How far does each of these three pseudopotentials misplace the 2s level of hydrogen? Each replaces the Coulomb potential of a fixed proton inside $r_c=1$ bohr and reproduces the nonrelativistic 1s energy exactly. They differ in $a$, the $r^4$ coefficient in the logarithm of the 1s pseudo-orbital, and therefore in how much of the 1s norm lies inside $r_c$. Only the converged one keeps that norm at its true value.

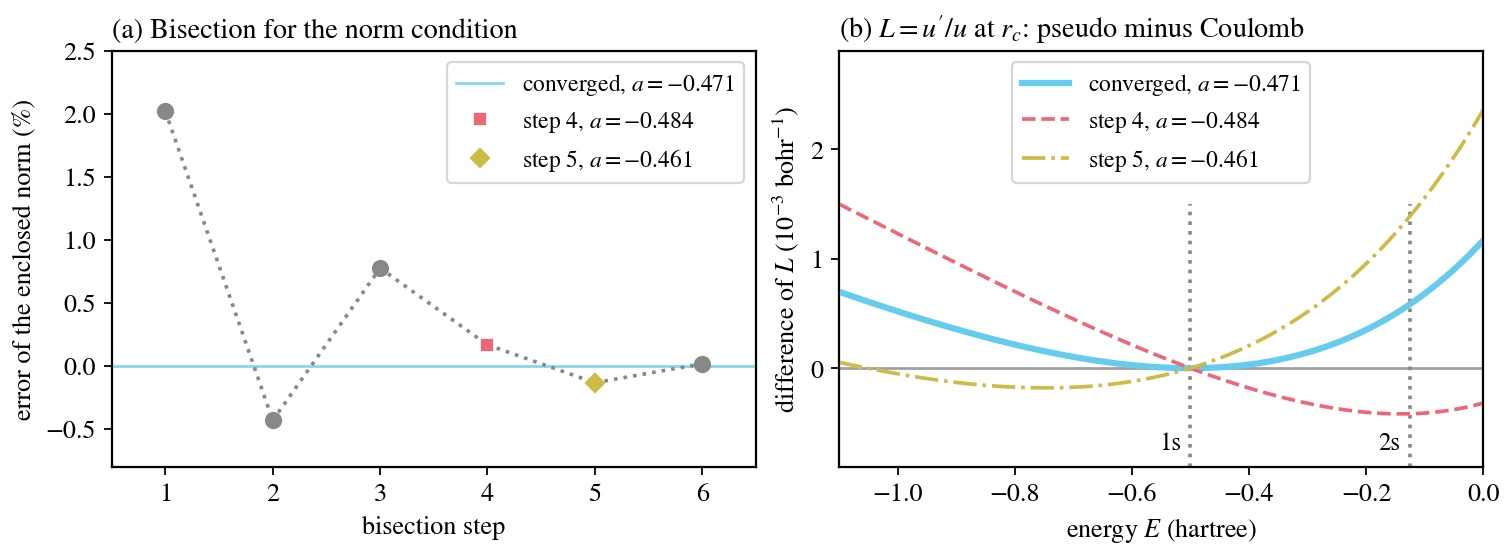

**From $L$ to a level shift**

With $u=rR$, where $R$ is the radial function, the sphere acts on the outside only through $L=u'/u$ at $r_c$. An error $\delta L$ moves a bound level, to first order, by

$$\Delta E\approx\tfrac12\,u(r_c)^2\,\delta L ,$$

where $u$ is normalized. For 2s, $u(r_c)^2=e^{-1}/8=0.0460$ bohr$^{-1}$, so each $10^{-3}$ bohr$^{-1}$ in panel (b) costs 0.63 meV.

On the dotted 2s line I read, to about $\pm0.05$ in the axis units:

- converged: $\delta L=+0.6$, so $\Delta E=+0.38\pm0.03$ meV
- step 4: $\delta L=-0.4$, so $\Delta E=-0.25\pm0.03$ meV

The potential with the wrong norm gives the better 2s level. Norm conservation fixes the slope of $L(E)$ at the 1s energy, which is why the blue curve touches zero there without crossing. It leaves the curvature free, and by 2s the curvature has taken over. In step 4, a slope error of the opposite sign more than cancels it.

**The norm error that would make 2s exact**

The two readings have opposite signs, so some potential between them has $\delta L=0$ at 2s. In panel (a) the red square lies at 0.17%, which I trust to $\pm0.02$. Interpolating linearly from the converged case,

$$0.17\%\times\frac{0.6}{0.6+0.4}=0.10\%,$$

with an uncertainty of about 0.02% from reading. An excess of one part in a thousand in the enclosed norm would put both 1s and 2s in place.

The yellow potential tests the linearity. Extend the same straight line to the norm error of the diamond in panel (a), then compare the predicted $\delta L$ with the yellow curve on the 2s line. They agree within the reading error.

**What that choice costs near 1s**

Suppose the surroundings add a nearly constant potential $W$ inside the sphere. A state at energy $E$ then needs the sphere's solution at $E-W$, and this is the energy to look up in panel (b). Take a 1s-like state for which it is $-0.4$ hartree. The red curve there reads about $-0.2$, while the blue one is within 0.05 of zero.

The conversion factor has also changed. For 1s, $u(r_c)^2=4e^{-2}=0.541$ bohr$^{-1}$, nearly twelve times the 2s value, so each axis unit now costs 7.4 meV. Using this weight for the perturbed state as well:

- step 4: $\Delta E\approx-1.5\pm0.4$ meV
- converged: $|\Delta E|$ below about 0.4 meV

The red curve is closer to zero here than it was at 2s, yet its energy error is several times larger. Equal heights in panel (b) are not equal energy errors: the amplitude of the state at the sphere's surface sets the price.

**Which one to use**

- **Converged**, for 1s-like states in changing surroundings. It is most accurate around the energy where the orbital has most weight at $r_c$.
- **Step 4**, for the 2s level of the free atom. The interpolated potential would do better still, but its gain comes from a cancellation tuned to one energy.
- **Step 5**, if the sphere's solution is needed far below the 1s energy. Follow the blue and yellow curves leftwards from the 1s line to the point where they lie equally far from zero on opposite sides. From there to the left edge of the panel, yellow has the smaller error.